# Boron marker beneath a narrow implanted line: what changes the transient diffusion?

**The question.** A narrow window leaves a line of excess silicon interstitials close to the surface. A boron marker lies at depth 200 nm. I look at it in two places: directly beneath the window, and at lateral distance 400 nm. How does the transient boron diffusion respond, in sign and size, if I change one thing at a time:

1. the interstitial diffusivity, or the rate at which the interstitials are released;
2. the depth of the line;
3. the lateral distance;
4. the depth of the marker;
5. the surface, from perfect sink to perfect barrier?

## The result I work from

**Premises.** The silicon fills $z>0$, with $z$ measured downward and $y$ sideways from the window. The window is narrow against all distances of interest, so the source is a line at $y=0$, $z=d$ with $M$ excess interstitials per length, released at $t=0$. They diffuse with constant $D_I$, without recombination or trapping in the bulk. The surface is a perfect sink: the excess concentration $C$ vanishes at $z=0$.

A negative image line at $z=-d$ meets that boundary condition. With $r_\mp^2=y^2+(z\mp d)^2$,

$$C(y,z,t)=\frac{M}{4\pi D_I t}\left[e^{-r_-^2/4D_It}-e^{-r_+^2/4D_It}\right].$$

I integrate over all time. Setting $u=1/t$ turns $dt/t$ into $du/u$, and $\int_0^\infty(e^{-au}-e^{-bu})\,du/u=\ln(b/a)$ for positive $a,b$. Hence

$$\Phi(y,z)=\int_0^\infty C\,dt=\frac{M}{4\pi D_I}\,L,\qquad L=\ln\frac{y^2+(z+d)^2}{y^2+(z-d)^2}.$$

$\Phi$ is a concentration multiplied by a time. As a check on the prefactor, I count what reaches the surface. The time-integrated flux into it is

$$D_I\left.\frac{\partial\Phi}{\partial z}\right|_{z=0}=\frac{M}{\pi}\,\frac{d}{y^2+d^2},$$

and its integral over $y$ is $M$. Every interstitial is accounted for.

**From interstitials to boron.** I take the boron diffusivity as proportional to the total interstitial concentration, $D_B=D_B^*(C_I^*+C)/C_I^*$, where stars denote equilibrium, and let the marker be too dilute to disturb $C$. The extra diffusivity–time product is then

$$X=\int_0^\infty(D_B-D_B^*)\,dt=\frac{D_B^*\Phi}{C_I^*}=K L,\qquad K=\frac{M D_B^*}{4\pi D_I C_I^*}.$$

I also quote the length $\ell=\sqrt{2X}$. It responds as the square root of $X$.

**A form for quick reasoning.** Expanding in $d$, with $\rho^2=y^2+z^2$ and $d<\rho$, I get

$$L=\frac{4zd}{\rho^2}\left[1+\frac{d^2(z^2-3y^2)}{3\rho^4}+\dots\right].$$

The leading term is the field of a source and its negative image close together. For $y\gg z$ and $y\gg d$ it gives the far law $\Phi\simeq Mzd/(\pi D_I y^2)$.

**Baseline.** The model has these assumed parameters: $d=$ 40 nm, $M=$ 2 × 10⁸ cm⁻¹, $D_I=$ 10⁻¹⁰ cm²/s, $C_I^*=$ 10¹³ cm⁻³ and $D_B^*=$ 5 × 10⁻¹⁷ cm²/s. They give

| Place | $L$ | $X$ (nm²) | $\ell$ (nm) |
|---|---|---|---|
| beneath the window | 0.811 | 64.5 | 11.4 |
| beside it | 0.159 | 12.7 | 5.03 |

## First by reasoning

**1. Faster interstitials, or slower release.** Doubling $D_I$ leaves the paths to the surface as they were, but each is covered in half the time. $\Phi$ therefore halves everywhere. What the boron does depends on what I hold fixed. At fixed $C_I^*$, $X$ halves too. At fixed product $D_IC_I^*$, the halved $C_I^*$ makes up for the halved $\Phi$, and $X$ stays put.

Slower release has no effect on the completed integral. If a fraction $g(t')\,dt'$ of the line is released at time $t'$, each portion contributes its share of $\Phi$, merely later. The shares add up to one.

**2. A deeper line.** A deeper source is farther from its sink, so the sign is positive at both places. The leading term says that doubling $d$ doubles $X$. The bracket says which way the answer departs from two. Beneath the window $y=0$ and the correction is positive: more than double. Beside it $3y^2>z^2$ and the correction is negative: less than double. Keeping the correction, I expect factors of 2.08 and 1.96.

**3. Farther to the side.** The sign is negative. The far law promises a quarter when $y$ doubles, but the marker depth still counts in $\rho^2$. The leading term gives

$$\frac{y^2+z^2}{4y^2+z^2}=\text{0.294}.$$

That the factor must exceed a quarter follows without expansion. Writing

$$y^2L=\int_{(z-d)^2}^{(z+d)^2}\frac{y^2}{y^2+u}\,du,$$

I see that the integrand rises with $y$, so $4y^2L(2y)>y^2L(y)$. The integrand is also below one, so the far law overestimates $L$ at every finite $y$.

**4. A deeper marker.** Here the sign depends on the place. Beneath the window, going deeper means going away from the source. Beside the window, going deeper first of all means leaving the surface, where $\Phi$ is pinned to zero. The leading term $z/(y^2+z^2)$ shows both tendencies. For doubled $z$ it predicts a factor of one half at $y=0$ and of 1.25 at the lateral place.

The place where the sign turns can be found from the full result. I rewrite it as

$$L=2\,\mathrm{artanh}\,\frac{2zd}{y^2+z^2+d^2},$$

which rises with its argument. Depths $z$ and $z'$ thus have equal $L$ when $z'(y^2+z^2+d^2)=z(y^2+z'^2+d^2)$. Dividing out $z'-z$ leaves $y^2+d^2=zz'$. For $z'=2z$,

$$y_c=\sqrt{2z^2-d^2}.$$

Nearer than $y_c$ the deeper marker diffuses less; farther out it diffuses more.

**5. A blocked surface.** With no flux through the surface, the image changes sign from minus to plus. The effect is positive everywhere. Its size now depends on the anneal time: at late times $C\simeq M/(2\pi D_I t)$, whose time integral grows without bound. I therefore stop at time $t$ and use the exponential integral $E_1(x)=\int_x^\infty e^{-v}\,dv/v$:

$$L_{\rm block}(t)=E_1\!\left(\frac{r_-^2}{4D_It}\right)+E_1\!\left(\frac{r_+^2}{4D_It}\right).$$

With the sink, the plus becomes a minus. For small $x$, $E_1(x)\simeq-\gamma-\ln x$, where $\gamma$ is Euler's constant, so

$$L_{\rm block}\simeq 2\ln\frac{4D_It}{r_-r_+}-2\gamma\qquad(4D_It\gg r_\pm^2).$$

For an anneal of 100 s this gives 4.83 at the lateral place. Divided by the leading sink value $4zd/\rho^2$, it predicts an increase by a factor of 30.2.

## Then by calculation

For changes 1 to 4 I let the integral run to completion. The changed values are a line depth of 80 nm, a lateral distance of 800 nm and a marker depth of 400 nm, one at a time. The factors are ratios of $X$ after the change to $X$ before it.

| Change | Place | Predicted factor | Calculated factor | New $\ell$ (nm) |
|---|---|---|---|---|
| $D_I$ doubled, $C_I^*$ fixed | beneath | 1/2 | 0.500 | 8.03 |
| $D_I$ doubled, $C_I^*$ fixed | beside | 1/2 | 0.500 | 3.56 |
| $D_I$ doubled, $D_IC_I^*$ fixed | beside | 1 | 1 | 5.03 |
| $d$ doubled | beneath | 2.08 | 2.09 | 16.4 |
| $d$ doubled | beside | 1.96 | 1.97 | 7.05 |
| $y$ doubled | beside | 0.294 | 0.295 | 2.73 |
| $z$ doubled | beneath | 1/2 | 0.495 | 7.99 |
| $z$ doubled | beside | 1.25 | 1.26 | 5.64 |

All signs come out as reasoned, and each predicted factor lies within 2 percent of the calculated one.

For the lateral distance I also compare with the far law. It overestimates $L$ by a factor of 1.26 at the original distance and of 1.06 at the doubled one. The quarter it predicts is too small because the overestimate is larger at the nearer point.

For the marker depth, the sign turns at $y_c=$ 280 nm. My lateral place lies outside this distance and the place beneath the window lies inside it, which is why the same change gives opposite answers.

The curve for the shallower marker starts higher but drops below that for the deeper one at $y_c$. Plotted is the completed $X$ against lateral distance for markers at $z=$ 200 nm and 400 nm, with the surface a perfect sink, the line at $d=$ 40 nm and the other parameters at their baseline values.

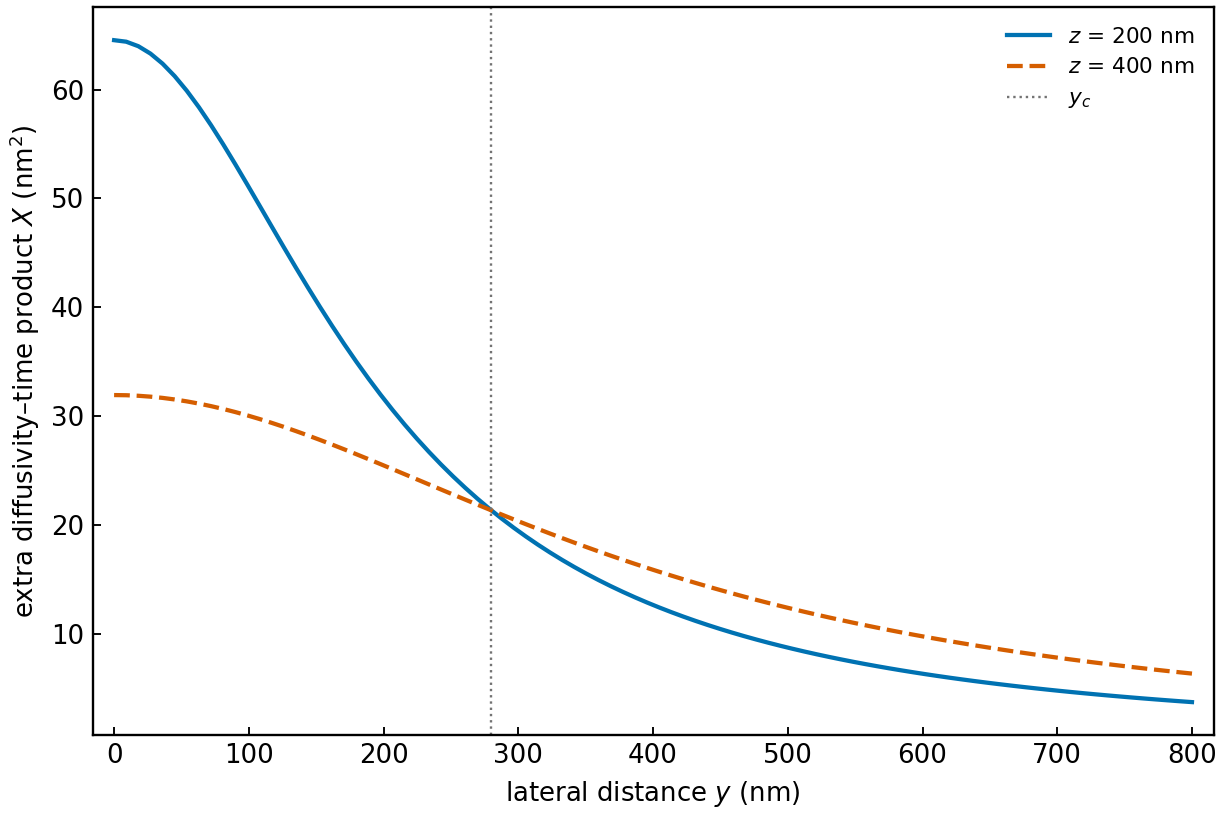

For the blocked surface I compare both boundary conditions at the same time, 100 s, at the lateral place:

| Surface | $L(t)$ | $\ell$ (nm) |
|---|---|---|
| perfect sink | 0.151 | 4.91 |
| perfect barrier | 4.93 | 28.0 |

The calculated factor in $X$ is 32.6, against the predicted 30.2. By this time the sink case has reached a fraction 0.951 of its final value. The barrier case has no final value: making the anneal ten times longer adds another 4.52 to $L_{\rm block}$. The addition stays below $2\ln10$, because $dL_{\rm block}/d\ln t=e^{-r_-^2/4D_It}+e^{-r_+^2/4D_It}<2$.

## Answer

In this model, doubling $D_I$ halves the extra boron diffusion at fixed $C_I^*$ and leaves it unchanged at fixed $D_IC_I^*$; the release schedule drops out of the completed integral. A line twice as deep gives roughly twice the effect, slightly more beneath the window and slightly less at the lateral place. Doubling the lateral distance leaves somewhat more than a quarter. A marker twice as deep diffuses less if $y<\sqrt{2z^2-d^2}$ and more if $y$ exceeds that distance. Of the changes calculated here, blocking the surface has the largest effect: it replaces the difference between source and image by their sum.